Dear colleague,

\textbf{Problem.} You direct $N_i=1.2 \times 10^{14}$ helium ions of energy $E_0=2$~MeV at a thin film of amorphous hydrogenated silicon, at an angle $\psi=75^\circ$ to the surface normal. Your detector lies in the plane of incidence at $\phi=30^\circ$ from the forward beam direction, so that the recoils it receives leave the front face at $15^\circ$ to the surface. It subtends $\Delta\Omega=0.002$~sr and identifies each particle by its mass. As the readings of this exercise, take $Y_{\mathrm H}=1100$ hydrogen recoils and $Y_{\mathrm{Si}}=98000$ silicon recoils from the film.

The atomic numbers and masses are 1 and 1.008~amu for $^{1}$H, 2 and 4.003~amu for $^{4}$He, 14 and 27.977~amu for $^{28}$Si, and 53 and 126.904~amu for $^{127}$I. Treat all the silicon as $^{28}$Si, and use $e^2/(4\pi\varepsilon_0)=1.440$~MeV\,fm. Find

(a) the energies of the hydrogen and silicon recoils;

(b) their differential cross sections;

(c) the areal densities of both elements, and the atomic fraction of hydrogen with its counting error;

(d) the sensitivity to hydrogen relative to silicon for your helium beam, for an iodine beam of 40~MeV in the same geometry, and in the limit of a very heavy projectile.

\textbf{Premises.} I label the projectile 1 and the target atom 2, and give energies, angles and solid angles in the laboratory frame. Collisions are elastic and nonrelativistic, and the target atom is free and initially at rest. I assume the interaction of two point charges at a distance $r$, which in SI units is
\begin{equation}
V(r)=\frac{k}{r},\qquad k=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0}.
\label{eq:pot}
\end{equation}
This model contains neither electron screening nor nuclear forces. The atoms of the film are randomly placed, and the beam leaves its composition unchanged. I take the film to be so thin that each ion has the energy $E_0$ throughout it and each recoil escapes without further deflection or energy loss. The detector counts every recoil that enters it, and the cross section is taken as constant over its aperture.

\textbf{(a) Recoil energy.} Let the projectile arrive with speed $v$ and momentum $p_0=M_1v$, and let the target leave with momentum $p_2$ at the angle $\phi$. Conservation of momentum fixes the final momentum $p_1$ of the projectile, and conservation of energy supplies a second relation:
\begin{equation}
p_1^2=p_0^2+p_2^2-2p_0p_2\cos\phi,\qquad
\frac{p_0^2}{2M_1}=\frac{p_1^2}{2M_1}+\frac{p_2^2}{2M_2}.
\end{equation}
Eliminating $p_1$ gives $p_2^2(1+M_1/M_2)=2p_0p_2\cos\phi$. With the reduced mass $\mu=M_1M_2/(M_1+M_2)$, the nonzero root is
\begin{equation}
p_2=2\mu v\cos\phi .
\label{eq:p2}
\end{equation}
Since $p_2$ is positive, recoils travel forward, with $\phi<90^\circ$. Inserting $E_0=M_1v^2/2$ into $E_2=p_2^2/(2M_2)$ gives
\begin{equation}
E_2=\frac{4M_1M_2}{(M_1+M_2)^2}\,E_0\cos^2\phi .
\label{eq:energy}
\end{equation}
With your masses and $\cos^2\phi=0.750$,
\begin{align}
E_{\mathrm H}&=0.643\times 2\ \mathrm{MeV}\times 0.750=0.964\ \mathrm{MeV},\\
E_{\mathrm{Si}}&=0.438\times 2\ \mathrm{MeV}\times 0.750=0.657\ \mathrm{MeV}.
\end{align}

\textbf{(b) Cross section.} To relate $\phi$ to the impact parameter $b$, I calculate $p_2$ a second time, as the impulse of the Coulomb force. The relative orbit is symmetric about the line that joins the particles at closest approach. The net impulse lies along this axis, which therefore makes the angle $\phi$ with the beam.

Let $\beta$ be the angle from the axis to the line drawn from the projectile to the target. Long before the collision that line points along the beam, so $\beta$ runs from $-\phi$ to $+\phi$. Conservation of angular momentum gives $r^2\,d\beta/dt=bv$, and the force on the target has the component $(k/r^2)\cos\beta$ along the axis. Hence
\begin{equation}
p_2=\int_{-\infty}^{\infty}\frac{k}{r^2}\cos\beta\,dt
=\frac{k}{bv}\int_{-\phi}^{\phi}\cos\beta\,d\beta
=\frac{2k\sin\phi}{bv}.
\end{equation}
Equating this with Eq.~\eqref{eq:p2} yields
\begin{equation}
b=a\tan\phi,\qquad
a=\frac{k}{\mu v^2}=\frac{k\,(M_1+M_2)}{2M_2E_0}.
\label{eq:b}
\end{equation}
Because $b$ increases monotonically with $\phi$, the ions that cross a ring of area $2\pi b\,db$ produce the recoils in the solid angle $2\pi\sin\phi\,d\phi$. Writing $\sigma$ for the differential cross section $d\sigma/d\Omega$, I find
\begin{equation}
\sigma=\frac{b}{\sin\phi}\frac{db}{d\phi}=\frac{a^2}{\cos^3\phi}
=\left[\frac{Z_1Z_2e^2}{4\pi\varepsilon_0}\,\frac{M_1+M_2}{2M_2E_0}\right]^2\frac{1}{\cos^3\phi}.
\label{eq:sigma}
\end{equation}
This is Rutherford's cross section expressed in the recoil angle. By the known solution of the nonrelativistic Coulomb problem, it also holds in quantum mechanics for distinguishable particles with the potential \eqref{eq:pot}.

For helium on hydrogen, $k=2.88$~MeV\,fm and $(M_1+M_2)/M_2=4.97$, so $a=3.58$~fm. For helium on silicon the corresponding values are $40.3$~MeV\,fm, $1.14$ and $11.5$~fm. With $\cos^3\phi=0.650$,
\begin{equation}
\sigma_{\mathrm H}=19.7\ \mathrm{fm^2/sr},\qquad
\sigma_{\mathrm{Si}}=204\ \mathrm{fm^2/sr}.
\end{equation}

At closest approach the radial velocity vanishes, so that $\mu v^2/2=\mu v^2b^2/(2r^2)+k/r$, or $r^2-2ar-b^2=0$. With Eq.~\eqref{eq:b} the positive root is
\begin{equation}
r_{\min}=a\left(1+\frac{1}{\cos\phi}\right).
\end{equation}
In using Eq.~\eqref{eq:pot} for your hydrogen recoils, I thus assume a purely Coulomb force on an orbit that reaches $r_{\min}=7.71$~fm.

\textbf{(c) Composition.} Let $n$ be the number of atoms of one element per unit area of the film. The inclined beam meets $n/\cos\psi$ of them per unit area normal to its path, and each presents the area $\sigma\,\Delta\Omega$ for a recoil into your detector. The count and its inversion are therefore
\begin{equation}
Y=\frac{N_i\,n\,\sigma\,\Delta\Omega}{\cos\psi},\qquad
n=\frac{Y\cos\psi}{N_i\,\sigma\,\Delta\Omega}.
\label{eq:yield}
\end{equation}
For hydrogen,
\begin{equation}
n_{\mathrm H}=\frac{1100\times 0.259}{(1.2 \times 10^{14})\,(19.7\ \mathrm{fm^2/sr})\,(0.002\ \mathrm{sr})}
=60.1\ \mathrm{nm^{-2}},
\end{equation}
and the same steps give $n_{\mathrm{Si}}=517\ \mathrm{nm^{-2}}$. In the ratio, the number of ions, the solid angle and the tilt cancel:
\begin{equation}
\rho=\frac{n_{\mathrm H}}{n_{\mathrm{Si}}}
=\frac{Y_{\mathrm H}}{Y_{\mathrm{Si}}}\,\frac{\sigma_{\mathrm{Si}}}{\sigma_{\mathrm H}}=0.116.
\end{equation}
The atomic fraction of hydrogen is $x=\rho/(1+\rho)$, so $dx=x(1-x)\,d\rho/\rho$. For independent Poisson counts, first-order propagation of errors gives the standard deviation
\begin{equation}
\delta x=x(1-x)\sqrt{\frac{1}{Y_{\mathrm H}}+\frac{1}{Y_{\mathrm{Si}}}},
\end{equation}
and your readings correspond to $x=(10.4\pm 0.3)\,\%$.

This composition is that of the point-charge model, and the error is that of the counts alone. By Eq.~\eqref{eq:yield}, a hydrogen cross section $f$ times the model's, with the silicon one unchanged, would divide $n_{\mathrm H}$ and $\rho$ by $f$. The energies in part (a) would stay the same, because their derivation did not use the potential.

\textbf{(d) Relative sensitivity.} I define the sensitivity as the count per incident ion and per unit areal density, which in a fixed geometry is proportional to $\sigma$. Taking the factor $M_1$ out of the mass sum in Eq.~\eqref{eq:sigma} gives
\begin{equation}
\sigma=\left[\frac{e^2}{4\pi\varepsilon_0}\,\frac{Z_1M_1}{2E_0}\right]^2
\left(\frac{Z_2}{M_2}\right)^2\left(1+\frac{M_2}{M_1}\right)^2\frac{1}{\cos^3\phi}.
\end{equation}
The first factor is common to all target elements. For $M_1\gg M_2$ the third tends to unity, so the sensitivity varies as $(Z_2/M_2)^2$, and nuclei with equal ratios of charge to mass give equal counts per atom. For your two elements at any projectile mass,
\begin{equation}
\frac{\sigma_{\mathrm H}}{\sigma_{\mathrm{Si}}}=R_\infty G,\qquad
R_\infty=\left(\frac{Z_{\mathrm H}M_{\mathrm{Si}}}{Z_{\mathrm{Si}}M_{\mathrm H}}\right)^2,\qquad
G=\left(\frac{M_1+M_{\mathrm H}}{M_1+M_{\mathrm{Si}}}\right)^2 .
\end{equation}
This ratio is independent of $Z_1$, $E_0$ and $\phi$. Since $M_{\mathrm H}<M_{\mathrm{Si}}$, the factor $G$ rises monotonically towards unity with $M_1$, and the heavy-projectile limit is $R_\infty=3.93$.

Helium is lighter than silicon and does not meet the condition $M_1\gg M_{\mathrm{Si}}$. It has $G=0.0246$ and $\sigma_{\mathrm H}/\sigma_{\mathrm{Si}}=0.0965$, so in your beam a hydrogen atom yields about a tenth as many counts as a silicon atom.

For iodine at 40~MeV, Eq.~\eqref{eq:sigma} gives $\sigma_{\mathrm H}=2.26 \times 10^{4}\ \mathrm{fm^2/sr}$ and $\sigma_{\mathrm{Si}}=8420\ \mathrm{fm^2/sr}$. Here $G=0.682$ and the ratio is $2.68$, so hydrogen becomes the element with the higher sensitivity. Its cross section is $1140$ times that for your helium beam, and by Eq.~\eqref{eq:yield} you would collect the same 1100 hydrogen recoils with $1.05 \times 10^{11}$ iodine ions.

Hydrogen overtakes silicon in sensitivity at a projectile mass of 26.4 amu, between helium and iodine, and the ratio then approaches its limit $R_\infty=3.93$ slowly, so that even iodine reaches only 68\% of it. I have plotted $\sigma_{\mathrm H}/\sigma_{\mathrm{Si}}=R_\infty G$ against $M_1$ for your two target elements; within the point-charge model, the same curve holds for any $Z_1$, $E_0$ and $\phi$.

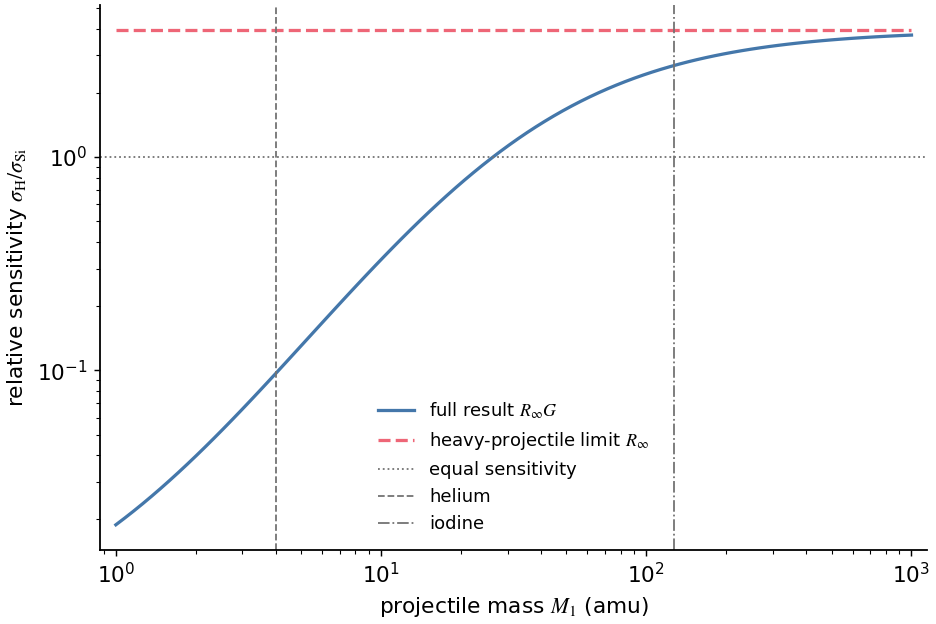

